# Finding the filled levels by counting electrons

A model ring of 240 sites has three groups of levels, shaded in the figure. Its 80 spinless electrons fill the lowest group. We want the matrix $D$ that projects onto the filled levels, using only matrix products.

Start from a matrix $X$ that is linear in the Hamiltonian, with eigenvalues between 0 and 1. Each step replaces every eigenvalue $x$ by either $x^2$ or $2x-x^2$. The curves show the result after $n$ steps as a function of orbital energy; only their values inside the shaded bands belong to actual levels.

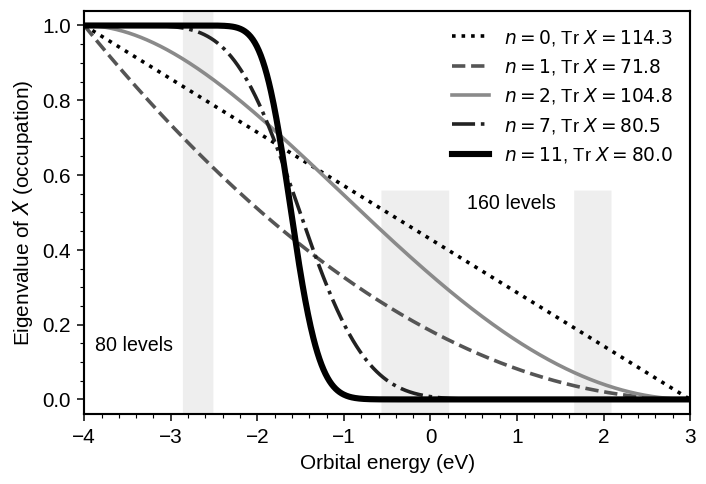

## Exercise

**a)** Suppose you rounded the eigenvalues at $n=0$ to 0 or 1, with the threshold at $1/2$. Would you obtain $D$?

**b)** Identify the first two maps from the curves. Use the traces in the legend to propose a rule for choosing the map.

**c)** At $n=7$ the trace is almost right. Estimate how many electrons are missing from the lowest band, and how many sit in levels that should be empty.

**d)** The curve for $n=11$ still has a finite slope. Does this spoil the projector?

## Solution

**a)** No. The dotted line reaches $1/2$ at about $-0.5$ eV, just inside the middle band. Levels between that band's lower edge and the crossing would be filled too, giving too many electrons.

**b)** Stay at $-0.5$ eV and move from dotted to dashed to solid grey. The value goes from $0.50$ to $0.25$, then to about $0.44$. The first map is therefore $x^2$; the second is $2x-x^2$, since $2(0.25)-0.25^2=0.44$. Repeat the readings at $-2$ eV to test both assignments.

Squaring lowers the trace and the other map raises it. The first step began above 80 electrons, the second below. This suggests the rule: square if $\mathrm{Tr}\,X>80$, otherwise use $2x-x^2$.

**c)** Across the lowest band, the dash-dotted curve lies below 1 by an amount that grows from under $0.01$ to about $0.04$. With a mean of roughly $0.02$, the missing charge is

$$Q\approx80\times0.02=1.6.$$

The unwanted charge $P$ follows from the trace:

$$P-Q=80.5-80=0.5,\qquad P\approx2.1.$$

It sits mainly near the lower edge of the middle band, where the curve has not yet reached zero. The trace sees only the difference of the two errors, so a nearly correct electron count can hide a matrix that is not yet a projector.

**d)** No. Follow the thick curve down from $0.9$ to $0.1$: the whole descent fits inside the gap, where there are no levels to be partly filled. In the bands the curve is flat at 1 or 0 to drawing accuracy, so $X$ is already close to $D$.

A projector needs the right values at the levels, not a vertical step between them. The electron count has moved the half-filling point from the middle band into the gap, without a chemical potential being supplied.